## Premises and conventions

Two flat, parallel metal faces of area $A$ are drawn apart at constant speed $v$. The task is to find the charge that remains on them after separation.

1. The gap is $z=z_i+vt$. The field between the faces is uniform, so the capacitance is $C=\varepsilon_0A/z$.
2. Face 1 has the smaller work function $W_1$ and carries the charge $+Q$. Face 2 has the larger work function $W_2$ and carries $-Q$. The contact potential difference is $V_c=(W_2-W_1)/e>0$, with $e>0$.
3. Charge crosses the gap by tunnelling alone. The current is proportional to the difference of the Fermi levels, with conductance $G(z)=G_0e^{-2\kappa z}$. The constants $G_0$ and $\kappa$ do not depend on voltage or time.
4. At the starting gap $z_i$ the Fermi levels are aligned.
5. Charge is treated as a continuous variable.

## Step 1: Equation for the charge

Let $\phi_1$ and $\phi_2$ be the electrostatic potentials just outside the faces. The Fermi levels are $E_j=-e\phi_j-W_j$, and the charges give $\phi_1-\phi_2=Qz/(\varepsilon_0A)$. Hence

$$\frac{E_1-E_2}{e}=V_c-\frac{Qz}{\varepsilon_0A}.$$

If this is positive, electrons pass from face 1 to face 2 and $Q$ grows. With $dQ/dt=v\,dQ/dz$,

$$v\frac{dQ}{dz}=G_0e^{-2\kappa z}\left(V_c-\frac{Qz}{\varepsilon_0A}\right).$$

Setting the bracket to zero gives the equilibrium charge $Q_{eq}(z)=\varepsilon_0AV_c/z$. At fixed gap, a deviation from it decays at the rate $G/C=G_0z\,e^{-2\kappa z}/(\varepsilon_0A)$.

## Step 2: Dimensionless form

Define

$$x=2\kappa z,\qquad q=\frac{Q}{2\kappa\varepsilon_0AV_c},\qquad \lambda=\frac{4\kappa^2\varepsilon_0Av}{G_0}.$$

The left side becomes $4\kappa^2\varepsilon_0AvV_c\,dq/dx$ and the right side $G_0V_ce^{-x}(1-qx)$. Division gives

$$\frac{dq}{dx}=\frac{e^{-x}}{\lambda}(1-xq),\qquad q(x_i)=\frac1{x_i},\qquad x_i=2\kappa z_i.$$

## Step 3: Relaxation still to come

Let $\Gamma(x)$ be the relaxation rate integrated over the time from gap $x$ onward:

$$\Gamma(x)=\frac1\lambda\int_x^\infty s\,e^{-s}\,ds=\frac{(1+x)e^{-x}}{\lambda}.$$

Since $\Gamma'=-xe^{-x}/\lambda$, the factor $e^{-\Gamma}$ is an integrating factor:

$$\frac{d}{dx}\left(q\,e^{-\Gamma}\right)=e^{-\Gamma}\left(\frac{dq}{dx}+\frac{xe^{-x}}{\lambda}q\right)=\frac{e^{-x}}{\lambda}e^{-\Gamma}.$$

Integrate from $x_i$ to infinity, where $\Gamma=0$, and write $\Gamma_i=\Gamma(x_i)$:

$$q_\infty=\frac{e^{-\Gamma_i}}{x_i}+\frac1\lambda\int_{x_i}^{\infty}e^{-x-\Gamma(x)}\,dx.$$

Because $\Gamma$ falls steadily with $x$, it can serve as the variable of integration. With $e^{-x}dx/\lambda=-d\Gamma/x$,

$$q_\infty=\frac{e^{-\Gamma_i}}{x_i}+\int_0^{\Gamma_i}\frac{e^{-\Gamma}}{x(\Gamma)}\,d\Gamma=\int_0^\infty\frac{e^{-\Gamma}}{x(\Gamma)}\,d\Gamma .$$

The last form uses $e^{-\Gamma_i}=\int_{\Gamma_i}^\infty e^{-\Gamma}d\Gamma$ and the convention $x(\Gamma)=x_i$ for $\Gamma>\Gamma_i$. The residual charge is thus an average of the equilibrium charge over gaps, with weight $e^{-\Gamma}$ in $\Gamma$.

## Step 4: The freeze-out gap

Define the freeze-out gap $z^*=x^*/(2\kappa)$ by $\Gamma(x^*)=1$, that is, by one relaxation time still to come:

$$(1+x^*)e^{-x^*}=\lambda,\qquad\text{or}\qquad G_0e^{-2\kappa z^*}=\frac{4\kappa^2\varepsilon_0Av}{1+2\kappa z^*}.$$

The function $(1+x)e^{-x}$ has the derivative $-xe^{-x}$ and falls from 1 to 0 for $x>0$. There is therefore one positive root if $\lambda<1$. It lies outside the starting gap if $\Gamma_i>1$, which is assumed from here on.

Replacing $x(\Gamma)$ by $x^*$ in the average gives $q_\infty\approx1/x^*$, because the weight integrates to 1:

$$\boxed{Q_\infty\approx\frac{\varepsilon_0AV_c}{z^*}}$$

## Step 5: Bounds on the error

The logarithm of $\Gamma(x)/\Gamma(x^*)$ is

$$\ln\Gamma=x^*-x-\ln\frac{1+x^*}{1+x}.$$

**Gaps inside $z^*$** ($1\le\Gamma\le\Gamma_i$, $x_i\le x\le x^*$). The inequality $\ln(1+u)\le u$ with $u=(x^*-x)/(1+x)$ gives $\ln\Gamma\ge(x^*-x)\,x/(1+x)$. Therefore

$$1\le\frac{x^*}{x}\le1+\frac{1+x}{x^2}\ln\Gamma\le1+b\ln\Gamma,\qquad b=\frac{1+x_i}{x_i^2},$$

since $(1+x)/x^2$ decreases with $x$. For $\Gamma>\Gamma_i$, where $x=x_i$, the same bound holds because $\ln\Gamma>\ln\Gamma_i$.

**Gaps outside $z^*$** ($0<\Gamma<1$, $x>x^*$). The same inequality with $u=(x-x^*)/(1+x^*)$ gives $\ln(1/\Gamma)\ge(x-x^*)\,x^*/(1+x^*)$. With $1/(1+w)\ge1-w$ for $w\ge0$,

$$1\ge\frac{x^*}{x}\ge1-a\ln\frac1\Gamma,\qquad a=\frac{1+x^*}{(x^*)^2}.$$

Averaging both results with the weight $e^{-\Gamma}$ yields

$$1-a\,c_1\le\frac{Q_\infty}{\varepsilon_0AV_c/z^*}\le1+b\,c_2,$$

$$c_1=\int_0^1e^{-\Gamma}\ln\frac1\Gamma\,d\Gamma,\qquad c_2=\int_1^\infty e^{-\Gamma}\ln\Gamma\,d\Gamma.$$

Their values are $c_1=$ 0.797 and $c_2=$ 0.219.

## Step 6: Dependence on speed

The logarithm of the freeze-out condition is

$$x^*=\ln\frac1\lambda+\ln(1+x^*).$$

As $\lambda\propto v$, differentiation gives $\dfrac{x^*}{1+x^*}\,dx^*=-d\ln v$. For the estimate $Q^*=\varepsilon_0AV_c/z^*$ this means

$$\frac{d\ln Q^*}{d\ln v}=\frac{1+x^*}{(x^*)^2}=\frac{1+2\kappa z^*}{(2\kappa z^*)^2}.$$

Faster separation freezes the charge at a smaller gap and leaves more of it. For $x^*\gg1$ the exponent is close to $1/x^*$, so the dependence on speed is logarithmic.

## Numerical illustration: platinum and chromium

The compiled work functions (Tran 2019, temperature not stated) are 5.91 eV for Pt(111) and 4.5 eV for polycrystalline Cr. Chromium is therefore face 1 and ends up positive, and platinum ends up negative. The contact potential difference is $V_c=$ 1.41 V.

The model takes a rectangular barrier whose height is the mean work function $\bar W=(W_1+W_2)/2$, and the free-electron mass $m_e$. Then $\kappa=\sqrt{2\bar W\,m_e}/\hbar=$ 11.7 nm⁻¹. The conductance prefactor per area is assumed to be $G_0/A=$ 10¹⁵ A V⁻¹ m⁻².

The given conditions are $A=$ 1 µm², $v=$ 10 mm/s and $z_i=$ 0.3 nm. The area cancels in $\lambda$, and the results are:

| Quantity | Value |
|---|---|
| $\lambda$ | 4.84 × 10⁻⁸ |
| $x^*$ | 19.9 |
| Freeze-out gap $z^*$ | 0.851 nm |
| Estimate $\varepsilon_0AV_c/z^*$ | 1.47 × 10⁻¹⁴ C |
| Integral of Step 3, $Q_\infty$ | 1.43 × 10⁻¹⁴ C |
| Ratio $Q_\infty/(\varepsilon_0AV_c/z^*)$ | 0.9745 |
| Lower and upper bounds on the ratio | 0.9579 and 1.036 |

The ratio lies between its bounds. The residual charge corresponds to 8.93 × 10⁴ elementary charges.

Step 4, the freeze-out, is illustrated by the plot of the charge $Q(z)$ and the equilibrium charge $Q_{eq}(z)$, both divided by the estimate $\varepsilon_0AV_c/z^*$, for the platinum–chromium pair with $v=$ 10 mm/s, $z_i=$ 0.3 nm and $G_0/A=$ 10¹⁵ A V⁻¹ m⁻². At small gaps the charge follows its equilibrium value. Around $z^*$ it departs from the falling equilibrium curve and levels off slightly below the estimate.

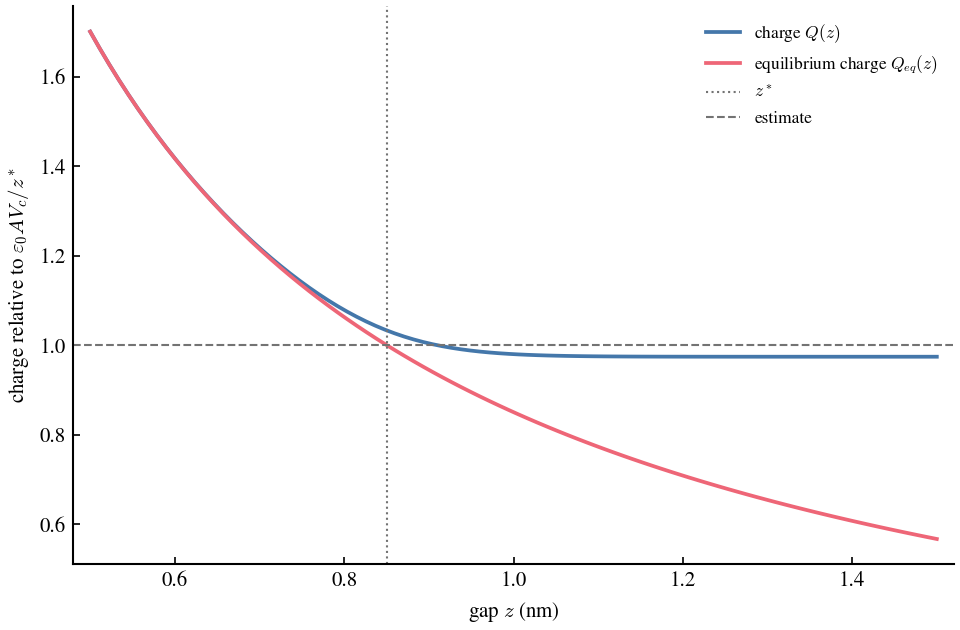

If the speed is raised by a factor of 1000, the freeze-out gap becomes 0.537 nm and the estimated charge grows by a factor of 1.59, which is less than two. These charges and gaps are results of the model, since they rest on the assumed conductance prefactor and barrier.

**Answer:** the model pair keeps $Q_\infty=$ 1.43 × 10⁻¹⁴ C, positive on chromium and negative on platinum, frozen near a gap of 0.851 nm.